Write speed against retention in a magneto-ionic memory: oxygen ions in GdOx next to Co

PROBLEM

A memory cell has a GdOx layer between a gate electrode and a Co film. In the model used here, a bit is written when oxygen ions travel a distance L through the oxide to the Co interface. It is retained as long as diffusion without a field does not carry the ions over a comparable distance.

Given conditions:
Temperature, the same for writing and storage: T = 300 K
Oxide thickness: d = 3 nm
Travel distance: L = 1.5 nm
Write voltage across the oxide: V = 1.5 V

Assumed model parameters:
Magnitude of the ionic charge in units of e: z = 2
Hop distance along the field: a = 0.3 nm
Parameter set A: attempt frequency ν = 10¹³ s⁻¹, barrier Q = 0.8 eV
Parameter set B: attempt frequency ν = 10¹² s⁻¹, barrier Q = 1.0 eV

Premises: The ions hop independently along a line of equal sites. The top of each barrier lies halfway between two sites and stays there when the field is on. The field is uniform, E = V/d, and leaves ν unchanged. D and v are those of a long chain, so that the ends of the path do not enter. All numerical results below belong to this model.

Conventions: e is the positive elementary charge, E is the magnitude of the field, and x points from the gate towards the Co. The retention time is defined as t_ret = L²/D, with D the diffusion coefficient at zero field. The write time is t_w = L/v, with v the drift velocity in the field.

(a) Derive t_ret/t_w.
(b) Evaluate it for the given write voltage.
(c) Find both times for parameter sets A and B.
(d) A design calls for t_ret = 3 × 10⁸ s and t_w = 10⁻⁶ s. Find the voltage and, for the attempt frequency of set A, the barrier.
(e) Now require that the root-mean-square displacement after 3 × 10⁸ s without a field be L/10. The write time stays as in (d). Find the new voltage and barrier.

SOLUTION

(a) The ratio

Start with the direction of the force. Which electrode must be positive to bring oxygen ions to the Co?

The ions are negative, so the Co must be positive relative to the gate. The force then points along +x and has magnitude zeE.

Without a field, an ion hops to each neighbour at the rate

Γ₀ = ν exp(−Q/kT).

Now switch on the field. Before reading on, predict how much the forward barrier changes: by the work of the force over a full hop, or over half a hop?

The ion climbs from its site to the barrier top, which is a distance a/2 away. The force therefore does the work

w = zeE · a/2 = zeaE/2

on the way up. The forward barrier becomes Q − w. For a backward hop the ion climbs against the force, and the barrier becomes Q + w. The two rates are

Γ₊ = Γ₀ exp(w/kT),
Γ₋ = Γ₀ exp(−w/kT).

Each forward hop adds a to the position and each backward hop subtracts a. The drift velocity is

v = a(Γ₊ − Γ₋) = 2aΓ₀ sinh(w/kT).

Next comes diffusion at zero field. An ion now makes hops in both directions at the total rate 2Γ₀. What is its mean-square displacement after a time t?

The hops are independent and have zero mean, so their squares add. Each contributes a², and the mean number of hops is 2Γ₀t:

⟨x²⟩ = 2Γ₀a²t.

In one dimension, D is defined by ⟨x²⟩ = 2Dt. Hence

D = a²Γ₀.

Both D and v are proportional to Γ₀. Can you see what will happen in the ratio?

t_ret/t_w = (L²/D)/(L/v) = Lv/D = L · 2aΓ₀ sinh(w/kT)/(a²Γ₀).

The rate Γ₀ cancels, and with it both ν and Q:

t_ret/t_w = 2(L/a) sinh(zeaE/(2kT)).

The factor 2 under kT comes from the barrier top being halfway along the hop. The cancellation requires the same ν, Q and T during writing and storage.

A check at weak field: for zeaE ≪ 2kT, sinh y tends to y, and the ratio tends to zeEL/kT. This is the work done by the field over the whole path, divided by the thermal energy. The hop distance has dropped out.

(b) The given write voltage

First the field:

E = V/d = 1.5 V / 3 nm = 0.500 V/nm.

The work over half a hop is

w = zeaE/2 = 2 · e · 0.3 nm · 0.500 V/nm / 2 = 0.150 eV.

The thermal energy is kT = 0.0259 eV, so

w/kT = 5.80.

Is the weak-field formula suitable here? Compare the two results.

Full formula: t_ret/t_w = 2 · (1.5 nm / 0.3 nm) · sinh(5.80) = 1660.
Weak-field formula: zeEL/kT = 58.0.

The full result is larger, because sinh y > y for every positive y. The gain over the weak-field value comes from the exponential change of the hop rates.

(c) Two parameter sets, one ratio

Set B has a lower attempt frequency and a higher barrier than set A. Predict the effect on each time and on their ratio.

Both changes lower Γ₀, so both times grow. Their ratio stays the same. The formulas are

t_ret = L²/(a²Γ₀),
t_w = L/(2aΓ₀ sinh(w/kT)).

Set A:
Γ₀ = 0.364 s⁻¹
t_ret = 68.8 s
t_w = 0.0415 s
t_ret/t_w = 1660

Set B:
Γ₀ = 1.59 × 10⁻⁵ s⁻¹
t_ret = 1.57 × 10⁶ s
t_w = 951 s
t_ret/t_w = 1660

Going from A to B multiplies both times by 2.29 × 10⁴. A change of barrier or attempt frequency thus moves the cell along a line of fixed ratio. At fixed T, z, a and L, the ratio itself is set by the field.

(d) Designing for a required ratio

The required ratio is

r = t_ret/t_w = 3 × 10⁸ s / 10⁻⁶ s = 3.00 × 10¹⁴.

Which quantity should be found first, the barrier or the field?

The field comes first, since the ratio does not contain the barrier. Solving the result of part (a) for E gives

E = (2kT/(zea)) arsinh(ra/(2L)).

The factor in front is

2kT/(zea) = 0.0862 V/nm,

and the inverse hyperbolic sine is 31.7. Hence

E = 2.73 V/nm,
V = Ed = 2.73 V/nm · 3 nm = 8.20 V.

In the product Ed, d is the oxide thickness.

Now use the retention time to fix the barrier. From t_ret = (L²/(a²ν)) exp(Q/kT),

Q = kT ln(t_ret ν a²/L²) = 1.20 eV.

One premise needs checking. What must be true of the forward barrier during writing?

It must still be positive, since the rates describe hops over a barrier. The field lowers it by

w = zeaE/2 = 0.820 eV,

which leaves

Q − w = 0.375 eV.

The barrier survives, and the hop rates can be used.

How much voltage does another factor of ten in the ratio cost? For ra/L ≫ 1, arsinh(ra/(2L)) approaches ln(ra/L). Each factor of ten then adds

ΔV = d · 2kT ln 10/(zea) = 0.595 V.

The ratio grows exponentially with voltage, so the required voltage grows logarithmically with the ratio.

The full curve becomes a straight line on the logarithmic scale, while the weak-field curve flattens and falls far below it. Both show t_ret/t_w against the write voltage, with T = 300 K, d = 3 nm, L = 1.5 nm, z = 2 and a = 0.3 nm held fixed. The full curve meets the required ratio at the design voltage of 8.20 V.

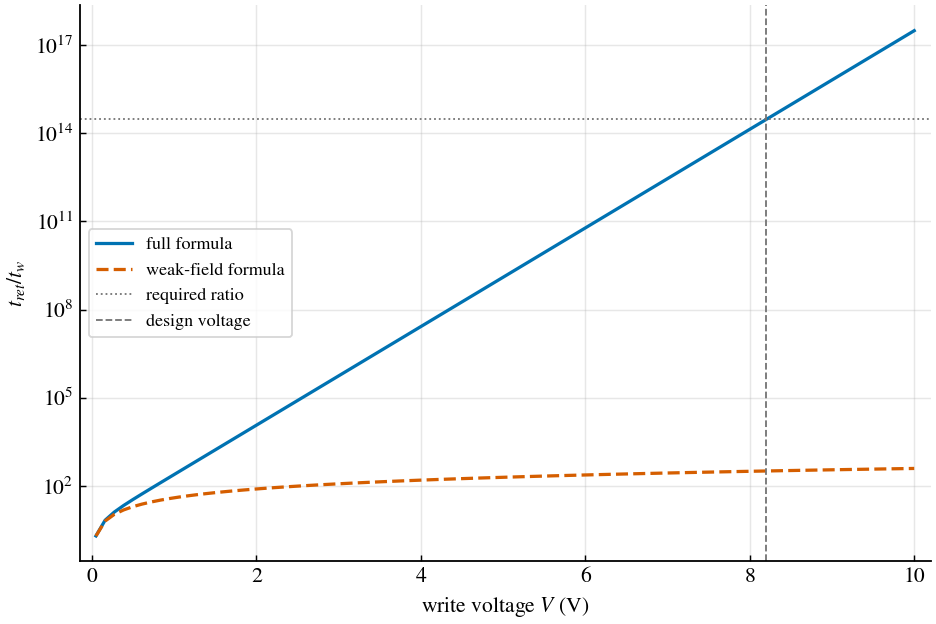

(e) A stricter retention criterion

At the time L²/D, what is the root-mean-square displacement of a freely diffusing ion?

Inserting t = L²/D into ⟨x²⟩ = 2Dt gives ⟨x²⟩ = 2L², so the root-mean-square displacement is √2 L. The definition of t_ret therefore marks a time at which the ions have spread over the whole path. The stricter criterion asks for much less spreading after the storage time t_s = 3 × 10⁸ s:

2Dt_s = (L/10)².

Rearranged, this reads

L²/D = 2 · 10² · t_s = 200 t_s.

The diffusive time L²/D must be 200 times as long as in part (d), while the write time stays at 10⁻⁶ s. The required ratio is therefore

r′ = 200 · 3.00 × 10¹⁴ = 6.00 × 10¹⁶.

The same formula for the field now gives

E′ = 3.19 V/nm,
V′ = 9.57 V.

The voltage has risen by 1.37 V. The new barrier follows from the longer diffusive time:

Q′ = kT ln(200 t_s ν a²/L²) = 1.33 eV.

Predict the forward barrier left during writing. Is it higher than in part (d), lower or the same?

Look at the write time. At these fields the ratio of backward to forward hops is exp(−2w/kT), which is 2.78 × 10⁻²⁸ in part (d) and smaller still in part (e). Dropping the backward hops gives

t_w = (L/(aν)) exp((Q − w)/kT).

The write time, L, a, ν and T are unchanged, so Q − w must be unchanged too. The numbers agree:

Q′ − w′ = 1.33 eV − 0.957 eV = 0.375 eV.

The extra barrier that protects the stored state is cancelled during writing by the extra work of the field.

RESULTS

(a) t_ret/t_w = 2(L/a) sinh(zeaE/(2kT)), independent of ν and Q.
(b) At V = 1.5 V, the ratio is 1660.
(c) Set A: t_ret = 68.8 s and t_w = 0.0415 s. Set B: t_ret = 1.57 × 10⁶ s and t_w = 951 s.
(d) V = 8.20 V and Q = 1.20 eV.
(e) V′ = 9.57 V and Q′ = 1.33 eV.